# United-atom limit and initial slope of the screening function

## 1. Premises and conventions

A binary collision between two atoms is described by a pair potential $V(R)$, where $R$ is the distance between the nuclei. We derive its form as $R\to0$ from four premises. At each **Predict** prompt, work out an answer before reading on.

1. **Nuclei.** Two point nuclei with positive integer charge numbers $Z_1\le Z_2$ are held fixed at distance $R$. We write $Z=Z_1+Z_2$.
2. **Electrons.** The pair is neutral, so it has $Z$ electrons. They obey the nonrelativistic Schrödinger equation with Coulomb forces, and their wave function is antisymmetric under exchange of space and spin coordinates.
3. **Adiabatic ground state.** At each $R$ the electronic energy $E(R)$ is the infimum of the energy expectation value over all normalised antisymmetric states. Every trial state therefore gives an upper bound on $E(R)$.
4. **Zero of the potential.** $V$ is measured from the energy of the two isolated neutral atoms in their ground states.

The total electronic energies of these two atoms are $E_1$ and $E_2$. The *united atom* is the neutral atom with nuclear charge $Z$, and its ground-state energy is $E_{\rm UA}$. Each total energy is measured from the state in which all electrons are at rest, infinitely far from the nucleus and from each other.

We write $e^2$ for the squared elementary charge divided by $4\pi\varepsilon_0$. The derivation uses atomic units, $\hbar=m_e=e^2=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees, $E_h=e^2/a_0$. Units are restored in Section 8.

Put nucleus 2 at the origin and nucleus 1 at $\mathbf R$. With electron positions $\mathbf r_i$, the electronic Hamiltonian is

$$H(\mathbf R)=T+W-\sum_{i=1}^{Z}\left(\frac{Z_1}{|\mathbf r_i-\mathbf R|}+\frac{Z_2}{r_i}\right),\tag{1}$$

where $T=-\tfrac12\sum_i\nabla_i^2$ is the kinetic energy and $W=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$ is the electron repulsion. Adding the nuclear repulsion and subtracting the reference energy gives the pair potential, which in turn defines the screening function $\phi$:

$$V(R)=\frac{Z_1Z_2}{R}+E(R)-E_1-E_2,\qquad \phi(R)=\frac{R\,V(R)}{Z_1Z_2}.\tag{2}$$

Two known theorems will be used. By Zhislin's theorem, a neutral atom described by premise 2 has a normalisable ground state. By the virial theorem for Coulomb forces, the mean kinetic energy in that state equals minus the total energy.

## 2. The candidate for the limit

> **Predict.** Set $\mathbf R=0$ in (1). Which system does the Hamiltonian describe?

The two attractions merge into $-Z/r_i$, so $H(0)$ is the Hamiltonian of the united atom and $E(0)=E_{\rm UA}$. Define

$$\Delta E=E_{\rm UA}-E_1-E_2,\qquad \delta(R)=E(R)-E_{\rm UA}.$$

With these definitions, (2) becomes the identity

$$V(R)=\frac{Z_1Z_2}{R}+\Delta E+\delta(R).\tag{3}$$

It remains to show that $\delta(R)$ tends to zero. The change in the Hamiltonian is

$$H(\mathbf R)-H(0)=Z_1\sum_i\left(\frac1{r_i}-\frac1{|\mathbf r_i-\mathbf R|}\right).\tag{4}$$

For every $R>0$ this function is unbounded near both nuclei, so its maximum value gives no bound on $\delta$. We shall instead enclose $\delta$ between two variational bounds.

## 3. Lower bound on the electronic energy

> **Predict.** Can $H(\mathbf R)$ be written as a weighted mean of two united-atom Hamiltonians? What would that imply for the sign of $\delta$?

Let $H_{\rm UA}(\mathbf c)$ describe the united atom with its nucleus at the point $\mathbf c$:

$$H_{\rm UA}(\mathbf c)=T+W-\sum_i\frac{Z}{|\mathbf r_i-\mathbf c|}.$$

The weights $Z_1/Z$ and $Z_2/Z$ add up to one, so they reproduce $T+W$. They also reduce the charge $Z$ to $Z_1$ at one centre and to $Z_2$ at the other. Hence

$$H(\mathbf R)=\frac{Z_1}{Z}\,H_{\rm UA}(\mathbf R)+\frac{Z_2}{Z}\,H_{\rm UA}(0).$$

A translation does not change the spectrum, so each of the two operators on the right has the ground-state energy $E_{\rm UA}$. In any normalised antisymmetric state, each has an expectation value of at least $E_{\rm UA}$, and so has their weighted mean. Taking the infimum over states gives

$$\delta(R)\ge0\quad\text{for every }R.\tag{5}$$

The electronic energy thus takes its lowest value when the nuclei coincide.

## 4. Upper bound from a trial state

> **Predict.** Which trial state makes the upper bound on $E(R)$ equal to $E_{\rm UA}$ at $R=0$?

Take the normalised ground state $\Psi$ of the united atom centred at the origin. Its electron density is

$$\rho(\mathbf r)=Z\sum_{\rm spins}\int|\Psi(\mathbf r,\mathbf r_2,\dots,\mathbf r_Z)|^2\,d^3r_2\cdots d^3r_Z .$$

The expectation value of $H(0)$ in this state is $E_{\rm UA}$. The difference (4) is a sum of one-electron potentials, so its expectation value is an integral over $\rho$. Premise 3 then gives

$$\delta(R)\le Z_1\int\rho(\mathbf r)\left(\frac1r-\frac1{|\mathbf r-\mathbf R|}\right)d^3r.\tag{6}$$

> **Predict.** We have not assumed that $\rho$ is spherical. How can the angular dependence in (6) be removed, and which electrons contribute afterwards?

Rotating $\mathbf R$ together with all electron coordinates leaves (1) unchanged, so $\delta$ does not depend on the direction of $\mathbf R$. Inequality (6) holds for each direction with the same $\Psi$, and therefore it holds for the average over directions. With $\mu$ the cosine of the angle between $\mathbf r$ and $\mathbf R$, the average of the second term is

$$\frac12\int_{-1}^{1}\frac{d\mu}{\sqrt{r^2+R^2-2rR\mu}}=\frac{(r+R)-|r-R|}{2rR}=\frac1{\max(r,R)}.$$

For $r>R$ this equals $1/r$ and cancels the first term. For $r<R$ it equals $1/R$. What remains is an integral over the sphere of radius $R$:

$$\delta(R)\le Z_1\int_{r<R}\rho(\mathbf r)\left(\frac1r-\frac1R\right)d^3r.\tag{7}$$

## 5. Removing the unknown density

We next bound (7) by the kinetic energy, which the virial theorem ties to $E_{\rm UA}$. The kinetic energy has the dimension of an inverse length squared, so we first compare the bracket with $1/r^2$.

> **Predict.** What is the smallest constant $C$ for which $1/r-1/R\le CR/r^2$ at all $r$?

Multiplying by $r^2/R$ turns the left side into $t(1-t)$ with $t=r/R$. Its maximum is $1/4$, reached at $t=1/2$, so $C=1/4$. Equivalently,

$$\frac{R}{4r^2}-\left(\frac1r-\frac1R\right)=\frac{(R-2r)^2}{4r^2R}\ge0.$$

Since $\rho$ is nonnegative, (7) implies

$$\delta(R)\le Z_1R\int_{r<R}\frac{\rho(\mathbf r)}{4r^2}\,d^3r.\tag{8}$$

To bound this integral, take a smooth function $f(\mathbf r)$ that vanishes at large distance, and expand a nonnegative square:

$$0\le\int\left|\nabla f+\frac{\hat{\mathbf r}}{2r}f\right|^2d^3r=\int\left(|\nabla f|^2+\frac{\hat{\mathbf r}}{2r}\cdot\nabla|f|^2+\frac{|f|^2}{4r^2}\right)d^3r.$$

Integrate the middle term by parts, using $\nabla\cdot(\hat{\mathbf r}/r)=1/r^2$. The surface term on a small sphere around the origin is proportional to its radius and vanishes with it. The middle term becomes $-|f|^2/(2r^2)$, which combines with the last term to give Hardy's inequality:

$$\int\frac{|f|^2}{4r^2}\,d^3r\le\int|\nabla f|^2\,d^3r.$$

Such smooth functions are dense among the functions of finite kinetic energy, so the inequality extends to all of these. Apply it to $\Psi$ as a function of one electron position, integrate over the other coordinates, and sum over spins and electrons. The virial theorem then gives

$$\int\frac{\rho(\mathbf r)}{4r^2}\,d^3r\le2\langle T\rangle=2|E_{\rm UA}|.\tag{9}$$

The integral in (8) covers part of space and has a nonnegative integrand, so it cannot exceed the integral in (9). Together with (5), this yields

$$0\le\delta(R)\le2Z_1|E_{\rm UA}|\,R.\tag{10}$$

Both bounds vanish as $R\to0$, and hence $\delta(R)\to0$. This establishes the united-atom limit of (3).

> **Predict.** Does $\delta$ contain a term linear in $R$?

It does not. By (9), $\rho/r^2$ is integrable, so its integral over a sphere shrinking to a point tends to zero. Dividing (8) by $R$ and using (5) shows that $\delta(R)/R\to0$, which we write as $\delta=o(R)$.

## 6. The initial slope

> **Predict.** Multiply (3) by $R/(Z_1Z_2)$. What does the constant $\Delta E$ in the potential become in the screening function?

It becomes the coefficient of the linear term:

$$\phi(R)=1+\frac{\Delta E}{Z_1Z_2}\,R+\frac{R\,\delta(R)}{Z_1Z_2}.\tag{11}$$

The last two terms vanish as $R\to0$, so $\phi$ extends continuously to $\phi(0)=1$. The slope at the origin is the limit of the one-sided difference quotient:

$$\phi'(0)=\lim_{R\to0^+}\frac{\phi(R)-1}{R}=\lim_{R\to0^+}\frac{\Delta E+\delta(R)}{Z_1Z_2}=\frac{\Delta E}{Z_1Z_2}.\tag{12}$$

This step needs no derivative of $\delta$. Because $\delta=o(R)$, the last term of (11) is $o(R^2)$, so the expansion of $\phi$ has no quadratic term. Because $\delta\ge0$, the graph of $\phi$ lies on or above its initial tangent at every separation.

## 7. The sign of the slope

All three atomic energies are negative by the virial theorem. That fact does not fix the sign of $E_{\rm UA}-E_1-E_2$, so we must compare their sizes.

> **Predict.** Suppose that neutral-atom energies were $-AZ^2$ with a constant $A>0$. What would $\Delta E$ be?

It would be $-A(Z^2-Z_1^2-Z_2^2)=-2AZ_1Z_2$, which is negative. We now prove that the binding energy of neutral atoms grows at least as fast as the square of the nuclear charge. Let $\mathcal E(n,\zeta)$ be the infimum of the energy of $n$ electrons around a single nucleus of charge $\zeta$.

**Adding an electron does not raise the energy.** Choose an $n$-electron state that vanishes outside a bounded region and whose energy is as close to $\mathcal E(n,\zeta)$ as we wish. Put one more electron in a wave packet of width $L$, at a distance of at least $L$ from that region. The two parts do not overlap, so antisymmetrisation produces no cross terms in the energy. The added kinetic energy is proportional to $1/L^2$, the added repulsion is at most $n/L$, and the added attraction is negative. Letting $L\to\infty$ gives

$$\mathcal E(n+1,\zeta)\le\mathcal E(n,\zeta).\tag{13}$$

> **Predict.** Rescale all positions by $\mathbf x_i=\zeta\mathbf r_i$. After a factor $\zeta^2$ is taken out of the Hamiltonian, where does $\zeta$ remain?

**Raising the charge does not raise the scaled energy.** The kinetic energy and the nuclear attraction each acquire a factor $\zeta^2$, while the electron repulsion acquires a factor $\zeta$. The Hamiltonian becomes

$$\zeta^2\left[\sum_{i=1}^{n}\left(-\frac12\nabla_{x_i}^2-\frac1{x_i}\right)+\frac1\zeta\sum_{i<j}\frac1{|\mathbf x_i-\mathbf x_j|}\right].$$

Inside the bracket, $\zeta$ appears as a divisor of a nonnegative term. Increasing $\zeta$ cannot increase the expectation value of the bracket in any state, so it cannot increase the infimum:

$$\frac{\mathcal E(n,\zeta')}{\zeta'^2}\le\frac{\mathcal E(n,\zeta)}{\zeta^2}\quad\text{for }\zeta'\ge\zeta.\tag{14}$$

> **Predict.** Use (13) and (14) to pass from the united atom to either of the separate atoms.

For $k=1$ or $2$, first reduce the electron number from $Z$ to $Z_k$ by repeated use of (13). Then reduce the nuclear charge from $Z$ to $Z_k$ with (14):

$$E_{\rm UA}=\mathcal E(Z,Z)\le\mathcal E(Z_k,Z)\le\frac{Z^2}{Z_k^2}\,E_k.$$

Thus $E_k\ge(Z_k^2/Z^2)E_{\rm UA}$. Subtracting both separate-atom energies from $E_{\rm UA}$ gives

$$\Delta E\le\left(1-\frac{Z_1^2+Z_2^2}{Z^2}\right)E_{\rm UA}=\frac{2Z_1Z_2}{Z^2}\,E_{\rm UA}.\tag{15}$$

Finally, (13) and the ground-state energy of a one-electron ion give $E_{\rm UA}\le\mathcal E(1,Z)=-Z^2/2$. Inserting this and (15) into (12) yields

$$\phi'(0)\le\frac{2E_{\rm UA}}{Z^2}\le-1.$$

The initial slope is therefore strictly negative for every pair of neutral atoms.

## 8. The result with units restored

For fixed point nuclei and nonrelativistic electrons in the adiabatic ground state of the neutral pair,

$$V(R)=\frac{Z_1Z_2e^2}{R}+E_{\rm UA}-E_1-E_2+\delta(R),\qquad 0\le\delta(R)\le2Z_1|E_{\rm UA}|\frac{R}{a_0},\tag{16}$$

$$\boxed{\;\phi'(0)=\frac{E_{\rm UA}-E_1-E_2}{Z_1Z_2e^2}\le\frac{2E_{\rm UA}}{Z^2e^2}\le-\frac1{a_0}\;}\tag{17}$$

By (10) and (11), the departure of $\phi$ from its tangent obeys

$$0\le\phi(R)-\left[1+\phi'(0)R\right]\le\frac{2|E_{\rm UA}|R^2}{Z_2e^2a_0}.\tag{18}$$

> **Predict.** Can this departure be bounded relative to the linear term without knowing any atomic energy?

By (11), the ratio of the departure to $|\phi'(0)|R$ is $\delta/|\Delta E|$. Equation (15) gives $|\Delta E|\ge2Z_1Z_2|E_{\rm UA}|/Z^2$, so $E_{\rm UA}$ cancels when the bound in (16) is divided by it:

$$\frac{\delta(R)}{|\Delta E|}\le\frac{R}{R_*},\qquad R_*=\frac{Z_2}{Z^2}\,a_0.\tag{19}$$

## 9. Numerical illustration: boron on silicon

> **Predict.** A boron atom ($Z_1=5$) approaches a silicon atom ($Z_2=14$). What is the united atom?

The charges add to $Z=19$, so the united atom is potassium. For this pair, (19) gives $R_*$ = 2.05 pm.

To evaluate the slope we need three total energies, which we take from a screened hydrogenic model. Shell $n$ holds $N_n$ electrons, and each of them sees the nuclear charge reduced by a screening number $\sigma_n$. The model defines the energy of an atom with nuclear charge $Z_a$ as

$$E_a=-E_h\sum_n N_n\frac{(Z_a-\sigma_n)^2}{2n^2}.$$

The number $\sigma_n$ is a sum of assumed contributions from the other electrons:

- 0.3 from the other electron of the same shell when $n=1$;
- 0.35 from each other electron of the same shell when $n\ge2$;
- 0.85 from each electron in shell $n-1$;
- 1 from each electron in a deeper shell, and zero from outer shells.

The occupations in the table are also assumed, so the energies and all numbers derived from them belong to the model.

| Atom | Occupations $N_1,N_2,\dots$ | Screened charges $Z_a-\sigma_n$ | $E_a/E_h$ |
|---|---|---|---|
| B | 2, 3 | 4.70, 2.60 | -24.6 |
| Si | 2, 8, 4 | 13.70, 9.85, 4.15 | -288.5 |
| K | 2, 8, 8, 1 | 18.70, 14.85, 7.75, 2.20 | -597.1 |

The constant term of the potential is $\Delta E=E_{\rm K}-E_{\rm B}-E_{\rm Si}$ = -283.9 hartree, or −7.73 keV. Dividing by $Z_1Z_2e^2$ = 100.8 eV nm gives the initial slope

$\phi'(0)$ = −4.06 $a_0^{-1}$ = −76.6 nm$^{-1}$.

With the model's potassium energy, the first bound in (17) is −3.31 $a_0^{-1}$. The model slope lies below this bound, which in turn lies below $-1/a_0$, as (17) requires.

The range allowed for $\phi$ narrows onto the initial tangent as $R\to0$ and widens as $R^2$, so the tangent is guaranteed to describe the fall of $\phi$ well only for $R\ll R_*$. The figure shows this for $Z_1$ = 5 and $Z_2$ = 14 with the model energies: $\phi$ lies between the tangent and the upper bound from (18). The weaker upper bound from (19), $1+\phi'(0)R\,(1-R/R_*)$, needs no energy beyond that contained in the slope and returns to 1 at $R_*$ = 2.05 pm.

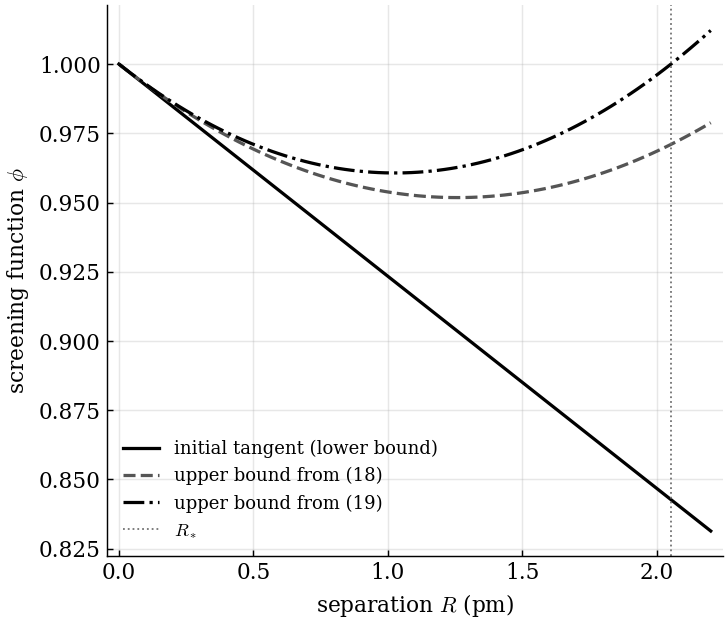

Now take a separation of $R$ = 0.2 pm. By (19), the departure from the tangent is at most 9.7 percent of the linear term, independently of the model. With the model energies, (18) places $\phi$ between 0.9847 and 0.9859. The bare nuclear repulsion at this distance is 504.0 keV, and (16) puts the model's B–Si potential between 496.3 keV and 496.9 keV.